# Mass balance of germanium condensation on insulator

## Problem

A silicon–germanium film of thickness $H_i$ and germanium fraction $x_i$, with $0<x_i<1$, lies on a buried oxide. It is oxidised from its upper face until its thickness is $H_f$. Silicon passes into the oxide and germanium stays in the film; the resulting enrichment is called germanium condensation.

- **(a)** Find the final germanium fraction $x_f$.
- **(b)** Find the thickness $X$ of the oxide grown and the displacement of the outer surface.
- **(c)** Find the thickness at which the film is pure germanium, and state the range of the results.
- **(d)** Recover the balances from the transport equation, and bound the departure of the local composition from its mean.
- **(e)** Determine which results change when the two atomic volumes differ.
- **(f)** Evaluate the results for a film with $x_i$ = 0.3, thinned from 15 nm to 8 nm for a p-channel device.

## Premises and conventions

The coordinate $z$ is normal to the wafer and points upward. The top of the buried oxide is at $z=0$, the film occupies $0\le z\le H(t)$, and the grown oxide occupies $H\le z\le H+X$, with $X=0$ at the start. The subscripts $i$ and $f$ mark the initial and final states. Numbers of atoms, written $N$, are counted per unit area of the wafer. The local germanium fraction $x(z,t)$ is the fraction of the atoms at height $z$ that are germanium.

**P1. Planar geometry.** The layers are continuous, laterally uniform and of fixed area. No matter flows sideways, so a volume per unit area is a thickness.

**P2. Selective oxidation.** The reaction at $z=H$ is $\mathrm{Si}+\mathrm{O_2}\to\mathrm{SiO_2}$. Each silicon atom that leaves the film there is bound in one formula unit of $\mathrm{SiO_2}$ and remains in the grown oxide.

**P3. No germanium loss.** Germanium is not oxidised, does not enter either oxide and does not evaporate.

**P4. Inert base.** Neither silicon nor oxygen crosses the plane $z=0$, and this plane stays fixed.

**P5. Equal, constant atomic volumes.** Each atom of the film, silicon or germanium, occupies the same volume $\Omega$. Each formula unit of the grown oxide occupies the volume $\Omega_{\mathrm{ox}}$. Both volumes are constant, and neither layer contains voids.

The expansion ratio is defined as the volume of oxide formed per volume of silicon consumed:

$$r=\frac{\Omega_{\mathrm{ox}}}{\Omega}. \tag{1}$$

The film is not required to be uniform in depth. Its mean germanium fraction is

$$\bar x(t)=\frac{1}{H}\int_0^{H}x(z,t)\,dz, \tag{2}$$

and $x_i$ and $x_f$ denote the initial and final values of this mean.

## (a) The germanium balance

**Step 1. Count the atoms.** By P1 and P5, a slice of thickness $dz$ holds $dz/\Omega$ atoms per unit area. A fraction $x$ of them are germanium and the rest are silicon. Integration over the film, with definition (2), gives

$$N_{\mathrm{Ge}}=\frac{1}{\Omega}\int_0^H x\,dz=\frac{\bar xH}{\Omega},\qquad N_{\mathrm{Si}}=\frac{1}{\Omega}\int_0^H(1-x)\,dz=\frac{(1-\bar x)H}{\Omega}. \tag{3}$$

Adding the two counts, and then dividing the first by the sum, gives

$$H=\Omega\,(N_{\mathrm{Si}}+N_{\mathrm{Ge}}),\qquad \bar x=\frac{N_{\mathrm{Ge}}}{N_{\mathrm{Si}}+N_{\mathrm{Ge}}}. \tag{4}$$

The thickness average (2) is therefore also the atomic fraction of the film as a whole.

**Step 2. Apply conservation.** By P3 no germanium crosses either face of the film, and by P1 none leaves sideways. Hence $N_{\mathrm{Ge}}$ is constant. Equating its initial and final values in (3), and cancelling the constant $\Omega$, gives

$$\boxed{\,x_fH_f=x_iH_i\,},\qquad x_f=x_i\,\frac{H_i}{H_f}. \tag{5}$$

The enrichment factor $x_f/x_i$ equals the thinning factor $H_i/H_f$. No rate law entered the argument, so two oxidation schedules that obey P1–P5 and take the same initial film to the same thickness give the same mean fraction.

**Step 3. Include a layered initial film.** If the film starts as a stack of uniform layers with thicknesses $h_k$ and fractions $x_k$, definition (2) gives

$$H_i=\sum_k h_k,\qquad x_iH_i=\sum_k x_kh_k. \tag{6}$$

A pure silicon cap or underlayer adds to the first sum and contributes zero to the second. By (5), it leaves the mean fraction at a given final thickness unchanged.

## (b) The silicon balance and the oxide

**Step 4. Count the silicon consumed.** By (3), the number of silicon atoms that have left the film is

$$\Delta N_{\mathrm{Si}}=\frac{(1-x_i)H_i-(1-x_f)H_f}{\Omega}=\frac{(H_i-H_f)-(x_iH_i-x_fH_f)}{\Omega}.$$

The second bracket in the last numerator vanishes by (5), so

$$\Delta N_{\mathrm{Si}}=\frac{H_i-H_f}{\Omega}. \tag{7}$$

No factor $1-x_i$ appears in (7). The germanium of the consumed layer remains in the film and keeps its volume there, so the whole loss of thickness is the volume of the silicon removed.

**Step 5. Convert the silicon into oxide.** By P4 none of this silicon has left through the base. By P2 each of these atoms has formed one formula unit of oxide, which by P5 occupies $\Omega_{\mathrm{ox}}$. Thus $X=\Omega_{\mathrm{ox}}\,\Delta N_{\mathrm{Si}}$. Inserting (7) and (1), and then $H_f=x_iH_i/x_f$ from (5), gives

$$\boxed{\,X=r\,(H_i-H_f)=rH_i\left(1-\frac{x_i}{x_f}\right)}. \tag{8}$$

The first form gives the oxide needed to reach a target thickness, and the second gives the oxide needed to reach a target composition. The reaction binds one oxygen molecule per silicon atom, so the uptake of $\mathrm{O_2}$ per unit area is also $\Delta N_{\mathrm{Si}}$.

**Step 6. Locate the outer surface.** The top of the grown oxide lies at the height $Z=H_f+X$, whereas the initial surface lay at $H_i$. By (8) the displacement is

$$Z-H_i=(r-1)(H_i-H_f)=\left(1-\frac1r\right)X. \tag{9}$$

For $r>1$ the outer surface rises while the oxidation front descends. A fraction $1/r$ of the oxide then lies below the initial surface, and the remainder lies above it.

## (c) The pure-germanium end point

**Step 7. Exhaust the silicon.** Combining (3) with (5), the silicon that remains in the film is

$$N_{\mathrm{Si},f}=\frac{H_f-x_fH_f}{\Omega}=\frac{H_f-x_iH_i}{\Omega}. \tag{10}$$

A number of atoms cannot be negative, so $H_f\ge x_iH_i$. At equality the film holds no silicon, and (5) gives $x_f=1$. The film is therefore pure germanium at the thickness

$$\boxed{\,H_{\mathrm{Ge}}=x_iH_i\,}, \tag{11}$$

and by (8) the oxide grown up to that point is

$$X_{\max}=r\,(1-x_i)H_i. \tag{12}$$

Further thinning would have to remove germanium, contrary to P3. Equations (5) and (8) thus hold under P1–P5 in the range

$$x_iH_i\le H_f\le H_i,\qquad x_i\le x_f\le1,\qquad 0\le X\le X_{\max}. \tag{13}$$

**Step 8. Express the composition through the oxide.** Equation (8) gives $H_f=H_i-X/r$. Define $\eta$ as the fraction of the initial silicon that has been consumed; by (3), (7), (8) and (12),

$$\eta=\frac{\Delta N_{\mathrm{Si}}}{N_{\mathrm{Si},i}}=\frac{H_i-H_f}{(1-x_i)H_i}=\frac{X}{X_{\max}}. \tag{14}$$

Substitution in (5) yields

$$x_f=\frac{x_i}{1-X/(rH_i)}=\frac{x_i}{1-(1-x_i)\,\eta}. \tag{15}$$

This returns $x_i$ at $\eta=0$ and 1 at $\eta=1$. Differentiating the first form at fixed $x_i$ and $H_i$ gives

$$\frac{dx_f}{dX}=\frac{x_i}{rH_i}\left(1-\frac{X}{rH_i}\right)^{-2}=\frac{x_f^{\,2}}{r\,x_iH_i}. \tag{16}$$

The gain in germanium fraction per unit of oxide grows as $x_f^{\,2}$. At the end point it is $1/x_i^{\,2}$ times its initial value.

## (d) Transport inside the film

This part uses one further premise.

**P6. Fickian interdiffusion.** The upward flux of germanium atoms, measured relative to the buried oxide, is $J=-(D/\Omega)\,\partial x/\partial z$, with an interdiffusion coefficient $D>0$ that may depend on composition and time.

**Step 9. Write the transport equation.** The total atomic density $1/\Omega$ is constant, so continuity makes the sum of the silicon and germanium fluxes independent of $z$. This sum is zero at the base by P3 and P4, and hence zero throughout the film. The silicon flux is therefore $-J$. Continuity of germanium, $\partial(x/\Omega)/\partial t=-\partial J/\partial z$, becomes

$$\frac{\partial x}{\partial t}=\frac{\partial}{\partial z}\left(D\,\frac{\partial x}{\partial z}\right). \tag{17}$$

**Step 10. Derive the boundary conditions.** Let $v=-dH/dt\ge0$ be the speed of the oxidation front. Write $x_s=x(H,t)$ for the fraction at the front and $x_b=x(0,t)$ for that at the base. At the base, P3 requires $J=0$. The front moves with velocity $-v$, so the germanium flux relative to it is $J+vx_s/\Omega$, and P3 requires this to vanish as well. Hence

$$\left.\frac{\partial x}{\partial z}\right|_{0}=0,\qquad \left.D\,\frac{\partial x}{\partial z}\right|_{H}=v\,x_s. \tag{18}$$

In a film of pure germanium the gradient is zero and $x_s=1$, so the second condition gives $v=0$. The front is at rest at the end point (11).

**Step 11. Integrate over the film.** Leibniz's rule for an integral with a moving limit, followed by (17) and (18), gives

$$\frac{d}{dt}\int_0^{H}x\,dz=\left[D\,\frac{\partial x}{\partial z}\right]_0^{H}+x_s\frac{dH}{dt}=vx_s-vx_s=0. \tag{19}$$

The product $\bar xH$ is constant whatever the function $D$, which is (5). The silicon flux relative to the front is

$$-J+\frac{v(1-x_s)}{\Omega}=\frac{vx_s}{\Omega}+\frac{v(1-x_s)}{\Omega}=\frac{v}{\Omega}. \tag{20}$$

Multiplication by $\Omega_{\mathrm{ox}}$ gives $dX/dt=rv=-r\,dH/dt$. Integration from $X=0$ at $H=H_i$ recovers (8).

**Step 12. Bound the gradient.** For Steps 12 and 13, take $D$ constant and the initial film uniform. Let $v$ rise continuously from zero and never exceed a value $v_m$, and let $x$ be a positive solution, smooth inside the film, whose gradient is continuous up to the boundaries.

Define $g=\partial(\ln x)/\partial z$. Division of (17) by $x$ gives $\partial(\ln x)/\partial t=D\,(\partial g/\partial z+g^2)$, and differentiation with respect to $z$ gives

$$\frac{\partial g}{\partial t}=D\,\frac{\partial^2g}{\partial z^2}+2Dg\,\frac{\partial g}{\partial z}. \tag{21}$$

This is a parabolic equation with a bounded drift coefficient $2Dg$ and no source term. By the maximum principle, $g$ takes its largest and smallest values at the initial time or on the two faces. Initially $g=0$. By (18), $g=0$ at the base and $g=v/D$ at the front. Therefore

$$0\le g\le\frac{v_m}{D}. \tag{22}$$

The left inequality shows that the germanium fraction does not decrease from the base to the front, so that $x_b\le x\le x_s$.

**Step 13. Bound the composition.** Integrating the right inequality of (22) from $0$ to $z$, and from $z$ to $H$, gives

$$x(z)\le x_b\,e^{v_mz/D},\qquad x(z)\ge x_s\,e^{-v_m(H-z)/D}.$$

Introduce the Péclet number $\mathrm{Pe}=v_mH/D$. Averaging the two inequalities over the film gives

$$\bar x\le x_b\,\frac{e^{\mathrm{Pe}}-1}{\mathrm{Pe}},\qquad \bar x\ge x_s\,\frac{1-e^{-\mathrm{Pe}}}{\mathrm{Pe}}.$$

Solving for $x_b$ and $x_s$ encloses the whole profile:

$$\bar x\,\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}\le x(z)\le\bar x\,\frac{\mathrm{Pe}}{1-e^{-\mathrm{Pe}}}. \tag{23}$$

The two bounds differ by $\bar x\,\mathrm{Pe}$. Since $\bar xH=x_iH_i$, it follows that at every stage

$$x_s-x_b\le\bar x\,\mathrm{Pe}=\frac{v_m\,x_iH_i}{D}. \tag{24}$$

As $\mathrm{Pe}\to0$ both bounds tend to $\bar x$, and (5) then gives the local fraction as well as the mean.

The upper bound in (23) equals $(v_mx_iH_i/D)/(1-e^{-\mathrm{Pe}})$, which increases as $H$ and $\mathrm{Pe}$ decrease. If it is below 1 at the final thickness, then $x_s<1$ throughout the process, and the front is supplied with the silicon that P2 requires.

## (e) Unequal atomic volumes

**Step 14. Repeat the count.** Keep P1–P4 and replace P5 by a rule of additive volumes. A silicon atom occupies $\Omega$, a germanium atom occupies $(1+\delta)\Omega$ with constant $\delta>-1$, and the oxide is unchanged. Define $\bar x$ by the ratio of atom numbers in (4), and mark the results of this part with a prime. The thickness is

$$H=\Omega N_{\mathrm{Si}}+(1+\delta)\,\Omega N_{\mathrm{Ge}}=\Omega\,(N_{\mathrm{Si}}+N_{\mathrm{Ge}})(1+\delta\bar x). \tag{25}$$

Because $N_{\mathrm{Ge}}$ is constant, the first form gives $H_i-H_f=\Omega\,\Delta N_{\mathrm{Si}}$, which is (7) again. The relation $X=r(H_i-H_f)$ and the displacement (9) therefore hold unchanged, with $r$ referred to the atomic volume of silicon.

**Step 15. Find the new invariant.** The second form of (25) gives $\Omega N_{\mathrm{Ge}}=\bar xH/(1+\delta\bar x)$. Conservation of germanium now reads

$$\frac{x_f'H_f}{1+\delta x_f'}=\frac{x_iH_i}{1+\delta x_i}. \tag{26}$$

Divide by $H_f$ and write $x_f=x_iH_i/H_f$ for the equal-volume result. Clearing the denominators gives $x_f'(1+\delta x_i)=x_f(1+\delta x_f')$, whence

$$x_f'=\frac{x_f}{1-\delta\,(x_f-x_i)},\qquad \frac{x_f'-x_f}{x_f'}=\delta\,(x_f-x_i). \tag{27}$$

Setting $x_f'=1$ in (26) gives the end point

$$H_{\mathrm{Ge}}'=\frac{1+\delta}{1+\delta x_i}\,x_iH_i. \tag{28}$$

Equation (27) holds for $H_{\mathrm{Ge}}'\le H_f\le H_i$. For $\delta=0$, (27) and (28) reduce to (5) and (11). For $\delta>0$, the film is richer in germanium at a given $H_f<H_i$, and it becomes pure at a greater thickness.

## (f) Numerical illustration

The given film has $x_i$ = 0.3 and $H_i$ = 15 nm, and it is thinned to $H_f$ = 8 nm. The model takes the assumed volumes $\Omega$ = 0.020 nm³ and $\Omega_{\mathrm{ox}}$ = 0.045 nm³, so that (1) gives $r$ = 2.25. Results that rest on assumed parameters are those of the model.

**Composition.** The conserved product is $x_iH_i$ = 4.50 nm. The enrichment factor is $H_i/H_f$ = 1.875, and (5) gives the mean fraction $x_f$ = **0.5625**. This value is independent of the two assumed volumes.

**Oxide.** The film loses 7 nm of thickness. By (7) this corresponds to 3.50 × 10¹⁶ silicon atoms per cm², which by (14) is a fraction $\eta$ = 0.667 of the initial silicon. Equation (8) gives $X$ = **15.75 nm**, and by (9) the outer surface rises by 8.75 nm. At the final state, (16) gives a slope $dx_f/dX$ of 0.03125 per nanometre of oxide.

**End point.** By (11) the film would be pure germanium at $H_{\mathrm{Ge}}$ = **4.50 nm**, after the growth of $X_{\max}$ = 23.6 nm of oxide. The target thickness exceeds $H_{\mathrm{Ge}}$, so it lies within the range (13).

| Quantity | Initial film | Thinned film | End point |
|---|---|---|---|
| Film thickness (nm) | 15 | 8 | 4.50 |
| Mean germanium fraction | 0.3 | 0.5625 | 1 |
| Germanium atoms (cm⁻²) | 2.25 × 10¹⁶ | 2.25 × 10¹⁶ | 2.25 × 10¹⁶ |
| Silicon atoms (cm⁻²) | 5.25 × 10¹⁶ | 1.75 × 10¹⁶ | 0 |

**Unequal volumes.** With an assumed $\delta$ = 0.12, (27) gives $x_f'$ = 0.581, and the equal-volume result lies below it by 3.15 % of $x_f'$. The end point (28) moves to 4.86 nm. The oxide grown on thinning to 8 nm is unchanged.

The final thickness $H_f$ is varied in the plot, which compares the mean fractions (5) and (27) at fixed $x_i$ = 0.3 and $H_i$ = 15 nm, with $\delta$ = 0.12 for unequal volumes. Both fractions rise ever more steeply as the film thins, and they separate appreciably only towards the end point. The equal-volume curve reaches 1 at $H_{\mathrm{Ge}}$ = 4.50 nm and the other already at $H_{\mathrm{Ge}}'$ = 4.86 nm; its continuation above 1 lies outside the range of (27).

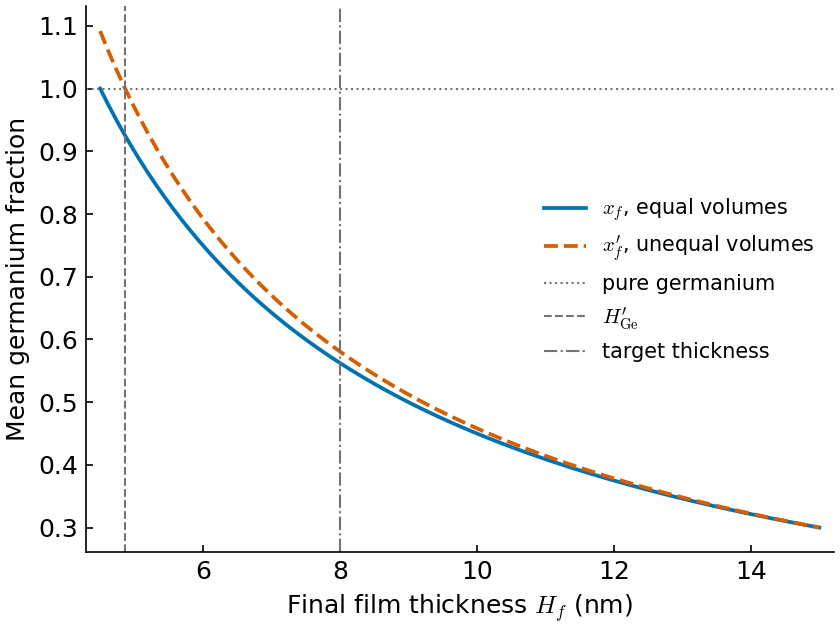

**Uniformity.** Return to equal volumes, with an initially uniform film, an assumed constant $D$ = 1 nm²/s and an assumed greatest front speed $v_m$ = 0.01 nm/s. At the final thickness $\mathrm{Pe}$ = 0.080, and by (24) the fractions at the front and at the base differ by at most 0.045. By (23) the local fraction in the thinned film lies between 0.540 and 0.585. The upper bound is below 1, so silicon is present at the front throughout the thinning from 15 nm to 8 nm.